SPIN-DISORDER RESISTIVITY OF DEGENERATE n-TYPE EuO:Gd ABOVE THE CURIE TEMPERATURE

Problem. Conduction electrons (charge −e, e > 0, spherical parabolic band of mass m) meet n_i localized spins per volume. A spin S at R couples to an electron at r through

H′ = −G δ(r − R) S·s.

S and s are dimensionless (s = 1/2 for the electron), and G is an energy times a volume. The spins are static, unpolarised and mutually uncorrelated, and the electrons are degenerate and unpolarised. Show in two ways that to second order in G

ρ = 3π m n_i G² S(S+1) / (8ħe²E_F),  (1)

extend this to 4f ions with orbital momentum, and evaluate it for a model of EuO:Gd.

Common data. The Fermi wavenumber k_F gives n = k_F³/(3π²) and E_F = ħ²k_F²/(2m). The density of states at E_F per spin direction and volume is N₀ = m k_F/(2π²ħ²). For the localized spins, with a, b = x, y, z,

⟨S_a S_b⟩ = δ_ab S(S+1)/3 on one site, and zero between different sites.  (2)

SOLUTION A: GOLDEN RULE AND BOLTZMANN EQUATION

A1. Matrix elements. In a volume V, plane waves give

⟨k′σ′|H′|kσ⟩ = −(G/V) exp[i(k − k′)·R] S·⟨σ′|s|σ⟩.

Write S·s = S_z s_z + (S₊s₋ + S₋s₊)/2. Averaging the squared spin factor with (2) gives

without electron spin flip: ⟨S_z²⟩/4 = S(S+1)/12,
with electron spin flip: (⟨S_x²⟩ + ⟨S_y²⟩)/4 = S(S+1)/6.

The sum is S(S+1)/4, of which two thirds come from spin flips.

A2. Scattering rate. By (2), cross terms between sites average to zero, so the rates of the n_iV spins add. The final states number V N₀ per unit energy for each spin direction:

1/τ = (2π/ħ) · n_iV · (G²/V²) · [S(S+1)/4] · V N₀
  = n_i G² S(S+1) m k_F / (4πħ³).  (3)

A3. Boltzmann equation. Forward and reverse rates are equal, so the Pauli factors combine to f(1 − f′) − f′(1 − f) = f − f′. In an electric field F let f = f₀ + δf, with δf odd in k and equal for both spins. The rates do not depend on the direction of k′, so the in-scattering term, a sum of δf(k′) over directions, vanishes. What remains is

−e F·v ∂f₀/∂ε = −δf/τ, hence δf = eτ F·v ∂f₀/∂ε.

The current density is

j = −2e ∫ d³k/(2π)³ v δf = e²τ · 2N₀ · (v_F²/3) F = (n e²τ/m) F,

where v_F = ħk_F/m.

A4. Resistivity. With (3),

ρ = m/(n e²τ) = 3π m² n_i G² S(S+1) / (4ħ³e²k_F²).

Inserting k_F² = 2mE_F/ħ² gives (1).

SOLUTION B: FRICTION FROM THE SPIN RESPONSE OF THE ELECTRON GAS

B1. Force balance. Let the gas drift at velocity v_d, so that j = −n e v_d. In steady state the friction force per volume balances the electric force −n e F. With F = ρj, the friction force is f = n e F = −ρ n²e² v_d.

Now use the frame in which the gas is at rest. The localized spins move there at u = −v_d and deliver the power f·u to the gas. If each spin delivers W,

n_i W = ρ n²e²u².  (4)

B2. Power from one moving spin. The spin acts on the electron spin density s(r) as a field b(r,t) = G S δ(r − ut), with H′ = −∫ d³r b·s. A Fourier component q of b has frequency ω = q·u. The unpolarised gas responds with s_q = χ(q,ω) b_q. The absorbed power is

W = ⟨∂H′/∂t⟩ = −∫ d³r (∂b/∂t)·⟨s⟩.

The real part of χ is even under q → −q with ω → −ω, so it drops out against the odd factor ω. This leaves

W = G² S(S+1) ∫ d³q/(2π)³ (q·u) Im χ(q, q·u).  (5)

Here ⟨S·S⟩ = S(S+1). The average commutator ⟨[S_a,S_b]⟩ vanishes for an unpolarised spin, so to second order the quantum spin acts as a random static vector. Cross terms between sites vanish by (2).

B3. Response function. For free electrons the trace over electron spin is Tr(s_a s_b) = δ_ab/2, so

Im χ = (π/2) ∫ d³k/(2π)³ (f_k − f_{k+q}) δ(ε_{k+q} − ε_k − ħω).

To first order in ω, f_k − f_{k+q} becomes ħω δ(ε_k − E_F) for the degenerate gas, and ω may be dropped in the other delta function. Let μ be the cosine of the angle between k and q. Then

∫ dμ δ(ħ²(2kqμ + q²)/(2m)) = m/(ħ²kq) for q < 2k, and zero for q > 2k,
∫ k² dk δ(ε_k − E_F) = m k_F/ħ².

With the prefactor 1/(4π²) from d³k/(2π)³,

Im χ(q,ω) = m²ω/(8πħ³q) for q < 2k_F, and zero for q > 2k_F.  (6)

B4. Momentum integral. The angular average of (q·u)² is q²u²/3. Inserting (6) into (5) gives

W = G² S(S+1) · m²u²/(8πħ³) · 1/(6π²) · ∫₀^{2k_F} q³ dq
 = G² S(S+1) m²u²k_F⁴ / (12π³ħ³),

since the last integral equals 4k_F⁴.

B5. Resistivity. From (4) with n² = k_F⁶/(9π⁴),

ρ = n_i W/(n²e²u²) = 3π m² n_i G² S(S+1) / (4ħ³e²k_F²),

which is again (1).

EXTENSION TO 4f IONS

Suppose the ion stays within one multiplet of fixed J and all its 2J+1 states are equally populated. By the Wigner–Eckart theorem S acts there as a multiple of J. With J = L + S and L + 2S = gJ (electron spin g-factor taken as 2), subtraction gives S = (g − 1)J, where

g − 1 = [J(J+1) + S(S+1) − L(L+1)] / [2J(J+1)].

In both solutions S(S+1) is therefore replaced by (g − 1)²J(J+1). For L = 0, J = S and g = 2, so (1) is unchanged.

EVALUATION FOR A MODEL OF EuO:Gd

Data. The compiled lattice constant of EuO is a = 5.144 Å (Söllinger 2010), and the compiled Curie temperature is 69.3 K (arXiv:1003.2039). The temperature is 150 K, and Gd occupies 1 % of the cation sites.

Model. Every cation, Eu or Gd, is assumed to carry S = 3.5 with L = 0. Each Gd is assumed to donate one electron to a single spherical band of assumed mass 1 mₑ. The exchange energy G n_i is assumed to be 0.1 eV, and a is taken as unchanged by doping.

Densities. Rock salt has four cations per cubic cell, so

n_i = 4/a³ = 2.94 × 10²² cm⁻³,
n = 2.94 × 10²⁰ cm⁻³,
G = 0.00340 eV nm³.

All cations count in n_i, because all carry a disordered spin; the Gd fraction enters through n.

Fermi gas. k_F = 2.06 nm⁻¹ and E_F = 0.161 eV. The ratio k_BT/E_F = 0.0802 is below one tenth, and the degenerate formula is used.

Result. Equation (3) gives τ = 57.2 fs and a mean free path ℓ = v_Fτ = 13.6 nm, so k_Fℓ = 28.0. Equation (1) gives

ρ = 2.11 × 10⁻⁶ Ω m.

This value belongs to the model and scales as the square of the assumed exchange energy. Temperature does not appear in (1), so under the stated premises the spin-disorder resistivity is a constant plateau. At fixed n_i, G and m it falls with carrier density as n^(−2/3).

The spin-disorder resistivity ρ from (1) is plotted on logarithmic axes against the Gd fraction for three assumed exchange energies G n_i, with S = 3.5, m = 1 mₑ and a = 5.144 Å held fixed. The lines are parallel, each with the slope −2/3 of the carrier-density law. At any Gd fraction, tripling G n_i from the lowest line to the highest raises ρ by a factor of 9.

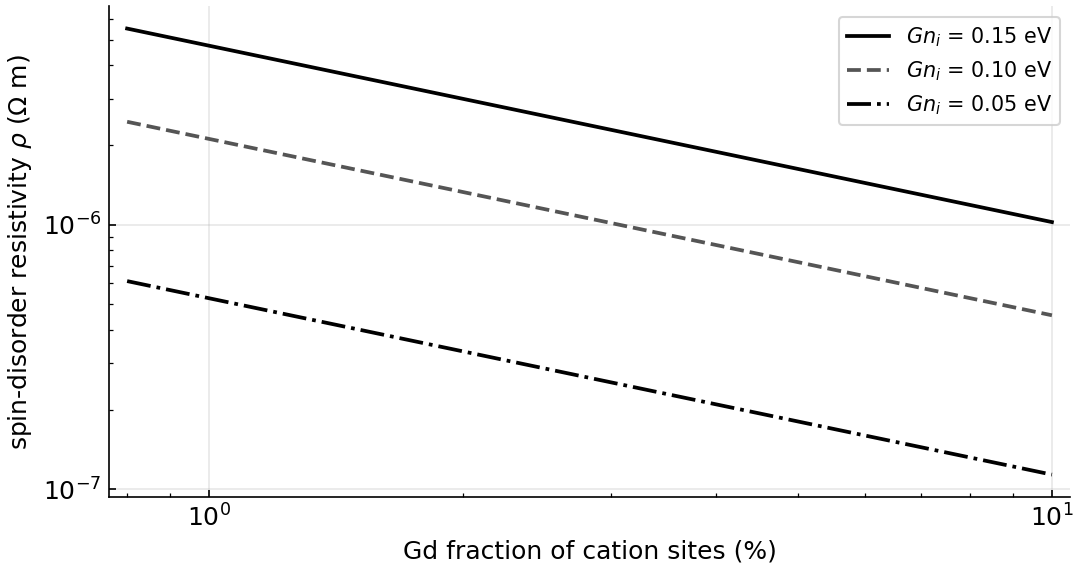

WHAT EACH ROUTE ASSUMES

Both routes assume a spherical parabolic band, a contact exchange treated to second order, static spins obeying (2), a degenerate unpolarised gas without electron–electron interaction, and no other scatterers. The charge of the Gd donors is thus left out.

Solution A also assumes independent collisions described by a Boltzmann equation. It does not prescribe the shape of the disturbed distribution; it solves for it.

Solution B needs no relaxation time. It assumes instead that the gas drifts as a rigidly displaced Fermi distribution, that its frame can be changed by a Galilean transformation, and that the drift is slow enough for linear response.

To first order in v_d, the displaced distribution assumed in B agrees with the one found in A. Displacing f₀ by m v_d/ħ in k changes it to first order by −m v_d·v ∂f₀/∂ε. With v_d = −eτF/m this is the δf found in A3.